Spin-orbit splitting of ²Π cation bands from atomic constants, with OCS⁺ and CO₂⁺ as the worked case

1. What I want

A linear cation in a ²Π state gives a photoelectron band with two spin-orbit components, ²Π₃/₂ and ²Π₁/₂. I want their separation and their order from two ingredients: the atomic spin-orbit constants ζᵢ and the weights cᵢ² of the atomic p orbitals in the open π orbital. The target is

E = AΛΣ, with A = +Σᵢ cᵢ²ζᵢ for π¹ and A = −Σᵢ cᵢ²ζᵢ for π³.

2. Premises and conventions

The molecular axis is z. Orbital and spin angular momenta l and s are dimensionless, that is, measured in units of ħ, so that every ζ and A is an energy. Λ and Σ are the signed projections of the total orbital and spin angular momenta on z, and Ω = |Λ + Σ|. A summation sign with an index, as in Σᵢ, is a sum; Σ standing alone is the spin projection.

(P1) The nuclei are fixed on the axis, at the same positions for both components. Rotation and bending are left out. Λ and Σ then label the states, which is Hund's case (a).

(P2) The state is a single configuration: closed shells plus one open π shell holding one electron (π¹) or three (π³).

(P3) Spin-orbit coupling is a sum over electrons of the effective one-electron operator

h = Σᵢ ξᵢ(rᵢ) lᵢ·s,

where i runs over the atoms, rᵢ is the distance from nucleus i, and lᵢ is the angular momentum about nucleus i.

(P4) The π orbital is built from one p shell per atom, in an orthonormal basis. I keep a matrix element of h when both basis functions and the operator belong to the same atom, and drop the others. The atomic constant is the radial average

ζᵢ = ∫₀^∞ Rᵢ(r)² ξᵢ(r) r² dr,

with Rᵢ the normalised radial function, and I take ζᵢ > 0.

(P5) Spin-orbit coupling acts to first order: I diagonalise it inside the four degenerate states of the ²Π term and drop its coupling to other terms.

3. The π orbital

On each atom I use the complex p functions with lᵢ,z = ±1,

p(±1) = ∓(pₓ ± i p_y)/√2.

All nuclei lie on the axis, so the electronic Hamiltonian without spin-orbit coupling conserves the projection λ of the orbital angular momentum. The two degenerate π orbitals are therefore

|π₊⟩ = Σᵢ cᵢ |pᵢ, +1⟩, |π₋⟩ = Σᵢ cᵢ |pᵢ, −1⟩.

The coefficients can be taken real because the Hamiltonian without spin-orbit coupling is real in the basis pₓ, p_y. They are the same in both orbitals because pₓ and p_y are equivalent by axial symmetry. Orthonormality of the basis gives Σᵢ cᵢ² = 1.

4. One electron in the π shell

I split the scalar product into diagonal and ladder parts:

l·s = l_z s_z + ½(l₊s₋ + l₋s₊).

The ladder operators l₊ and l₋ change the orbital projection by one unit. Two functions of the π shell have projections that differ by 0 or by 2. The ladder part therefore has no matrix element inside the π shell, and l_z s_z remains.

With σ = ±½ for the spin projection of the electron, each atom contributes

⟨pᵢ, λ, σ| ξᵢ lᵢ·s |pᵢ, λ, σ⟩ = ζᵢλσ.

By (P4) there are no terms between atoms, so the four spin-orbitals of the π shell give

⟨π_λ σ| h |π_λ′ σ′⟩ = a λσ δ_λλ′ δ_σσ′, with a = Σᵢ cᵢ²ζᵢ. (1)

The squares cᵢ² appear because the atomic function enters once in the bra and once in the ket. The relative signs of the coefficients drop out for the same reason.

5. Closed shells contribute nothing

The first-order energy of a determinant is the sum of the diagonal elements of h over its occupied spin-orbitals. A doubly occupied spatial orbital φ contributes

Σ_σ σ ⟨φ| Σᵢ ξᵢ lᵢ,z |φ⟩ = (½ − ½) ⟨φ| Σᵢ ξᵢ lᵢ,z |φ⟩ = 0.

Two different determinants of the same ²Π term differ in one spin-orbital of the open shell. By the Slater–Condon rules their coupling is, up to a sign, the element of h between those two spin-orbitals, and (1) makes it zero. The determinants are thus already the first-order eigenstates, and I need to add up the open shell alone.

6. π¹: regular order

With one electron, Λ = λ and Σ = σ. Equation (1) gives directly

E = aΛΣ, so A = +a.

7. π³: inverted order

Let the missing spin-orbital have the projections λₕ and σₕ. Over the full π⁴ shell the sums of λ, of σ and of λσ all vanish:

Σλ = 1 + 1 − 1 − 1 = 0,
Σσ = ½ − ½ + ½ − ½ = 0,
Σλσ = ½ − ½ − ½ + ½ = 0.

Taking one electron out leaves

Λ = −λₕ, Σ = −σₕ, E = −aλₕσₕ.

The product of the first two is ΛΣ = λₕσₕ, because the two minus signs cancel. The energy keeps its single minus sign:

E = −aΛΣ, so A = −a.

The sign change comes from the energy of the missing electron, while the product ΛΣ is the same for the hole as for the electron it replaces.

8. The splitting and the order of the lines

The four states fall into two pairs.

Ω = 3/2: (Λ, Σ) = (1, ½) and (−1, −½), with ΛΣ = +½ and E = +A/2.
Ω = 1/2: (Λ, Σ) = (1, −½) and (−1, ½), with ΛΣ = −½ and E = −A/2.

Hence

E(²Π₃/₂) − E(²Π₁/₂) = A, and the splitting is |A| = Σᵢ cᵢ²ζᵢ. (2)

For π¹ the ²Π₁/₂ component is lower. For π³ the ²Π₃/₂ component is lower.

For the photoelectron band I take one common initial level and one photon energy hν, and I neglect the recoil of the ion. The ionisation energies are I(Ω) = I₀ + AΛΣ, where I₀ is the value without spin-orbit coupling in the ion. The kinetic energy of the electron is hν − I(Ω). For a π³ ion the ²Π₃/₂ line therefore lies at the lower ionisation energy and at the higher kinetic energy, by |A|.

Two consequences follow from (2) and Σᵢ cᵢ² = 1. First, |A| is a weighted mean of the atomic constants, so it lies between the smallest and the largest ζᵢ. Second, if the π orbital is spread over equivalent atoms alone, |A| equals their common ζ, however many of them share it.

9. Comparison with the free atom

For one p electron on a free atom, h = ζ l·s. With j = l + s,

l·s = ½[j(j + 1) − l(l + 1) − s(s + 1)].

For l = 1 and s = ½ this is ½ for j = 3/2 and −1 for j = 1/2. The levels are ζ/2 and −ζ, and the ²P splitting is 3ζ/2.

A pure lone pair has cᵢ² = 1 on one atom, so (2) gives |A| = ζ. With the same ζ in both cases,

|A| / (3ζ/2) = 2/3. (3)

I want to see where the missing third goes, and what (P5) demands. I take a p⁵ shell on one atom and let an axial field lower the pσ orbital by Δ > 0 relative to the pπ orbitals. The one-electron operator is

h₁ = ζ l·s − ΔP_σ,

where P_σ projects on pσ.

To pass from electrons to the hole, I write the operator with creation and annihilation operators and use their anticommutator:

Σ_pq (h₁)_pq a†_p a_q = tr h₁ − Σ_pq (h₁)_pq a_q a†_p.

Since a_q creates a hole in q, the hole sees the matrix (tr h₁)·1 − h₁ᵀ. A matrix and its transpose have the same eigenvalues. Measured from a pπ hole without spin-orbit coupling, the hole energies are therefore minus the eigenvalues of h₁.

The spin-orbital π₊ with spin up is an eigenfunction of h₁ with eigenvalue ζ/2. A hole in it has Ω = 3/2 and the energy −ζ/2.

The spin-orbitals π₊ with spin down and pσ with spin up have the same total projection ½, and the ladder part couples them. The element is ½·√2·ζ = ζ/√2. Minus the block of h₁ is

( ζ/2  −ζ/√2 )
( −ζ/√2  Δ ).

Its eigenvalues are

E∓ = ½[Δ + ζ/2 ∓ √((Δ − ζ/2)² + 2ζ²)].

The lower root belongs to the ²Π₁/₂ component. Its distance from the Ω = 3/2 level is

D(Δ) = E₋ + ζ/2 = 3ζ/4 + Δ/2 − ½√((Δ − ζ/2)² + 2ζ²). (4)

For large Δ the square root is Δ − ζ/2 + ζ²/Δ plus terms of order 1/Δ², so

D = ζ − ζ²/(2Δ) + terms of order 1/Δ².

The first-order result |A| = ζ is thus the limit Δ/ζ → ∞, and the leading correction for a hole with Δ > 0 is negative.

At Δ = 0 the root is 3ζ/2, and (4) gives D = 0. The two components that form the ²Π pair then belong to the same level, j = 3/2, at −ζ/2. The remaining root is E₊ = ζ, which is the j = 1/2 level. The atomic splitting 3ζ/2 is the gap from the merged pair up to this third, pσ-related level. The ratio 2/3 in (3) therefore compares two different gaps of the same shell. In the free atom the ladder part of l·s mixes pπ with the degenerate pσ, while an axial field with Δ ≫ ζ suppresses this mixing.

How do the levels of the free atom turn into the ²Π pair as the axial field grows? The hole energies of the p⁵ shell, measured from a pπ hole without spin-orbit coupling, are plotted in units of ζ against Δ/ζ. The level E₋ separates from the Ω = 3/2 level and rises towards its first-order value ζ/2, while E₊ starts 3ζ/2 above the merged pair and moves away upwards.

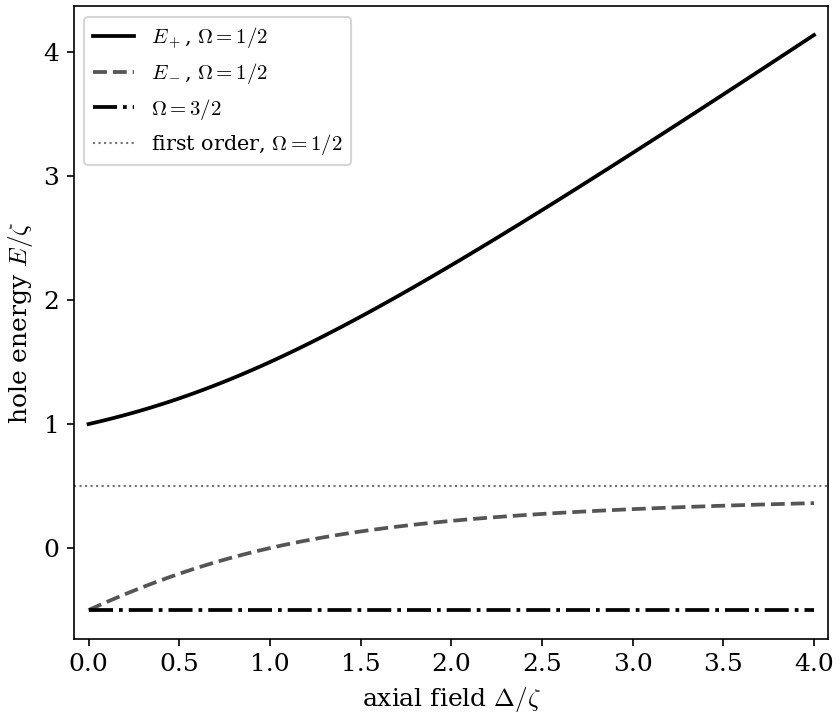

10. Numerical illustration: OCS⁺ and CO₂⁺ in X ²Π

I describe both ions by a three-centre π model. Each molecule has three π levels, the parent has the configuration 1π⁴2π⁴, and the cation has 1π⁴2π³. The hole sits in the middle level, and Section 7 gives A = −Σᵢ cᵢ²ζᵢ.

All parameters are assumed values of the model. The spin-orbit constants are assumed to be ζ_O = 20 meV, ζ_C = 4 meV and ζ_S = 48 meV. The p levels of carbon and sulfur are assumed equal and serve as the zero of energy. The oxygen level is assumed to lie δ = 4 eV below them. The resonance integrals between neighbours are −b_CO and −b_CS, with assumed b_CO = 3 eV and b_CS = 2 eV. There is no coupling between the end atoms.

CO₂⁺. The antisymmetric combination has c_C = 0 and c_O = ±1/√2 on the two oxygen atoms. The carbon terms cancel, and its energy is −δ. For the symmetric combinations, with the same c_O on both ends, the equations are

(ε + δ)c_O = −b_CO c_C, εc_C = −2b_CO c_O,

and they combine to ε(ε + δ) − 2b_CO² = 0. At ε = −δ the left side is −2b_CO² < 0, so −δ lies between the two symmetric roots. The antisymmetric orbital is the middle level and carries the hole. Then

A(CO₂⁺) = −(½ζ_O + ½ζ_O) = −ζ_O = −20.0 meV.

This value does not depend on δ or b_CO.

OCS⁺. For an orbital of energy ε I set c_C = 1 before normalising. The oxygen and sulfur rows give

c_O = −b_CO/(ε + δ), c_S = −b_CS/ε,

and the carbon row gives the condition

ε = b_CO²/(ε + δ) + b_CS²/ε.

The middle one of its three roots is ε = −1.00 eV. There c_O = −1.00 and c_S = 2.00. Dividing the squares by 1 + c_O² + c_S² gives the weights

O: 0.167, C: 0.167, S: 0.667.

The hole sits mostly on sulfur, and

A(OCS⁺) = −(0.167 ζ_O + 0.167 ζ_C + 0.667 ζ_S) = −36.0 meV.

As a check I put the spin-orbit term into the π matrix before diagonalising. By (1), spin-orbitals with λσ = ±½ see the three-centre matrix with ±ζᵢ/2 added to its diagonal. The middle levels of the two matrices differ by 36.0 meV, in agreement with |A|.

In the model both ions are inverted, with ²Π₃/₂ below ²Π₁/₂. The two lines of the band are 20.0 meV apart in CO₂⁺ and 36.0 meV apart in OCS⁺, or 161 cm⁻¹ and 290 cm⁻¹. The splitting is larger in OCS⁺ because the hole has most of its weight on the atom with the largest ζ. It stays below ζ_S, at 0.750 of it, because the rest of the weight is on oxygen and carbon.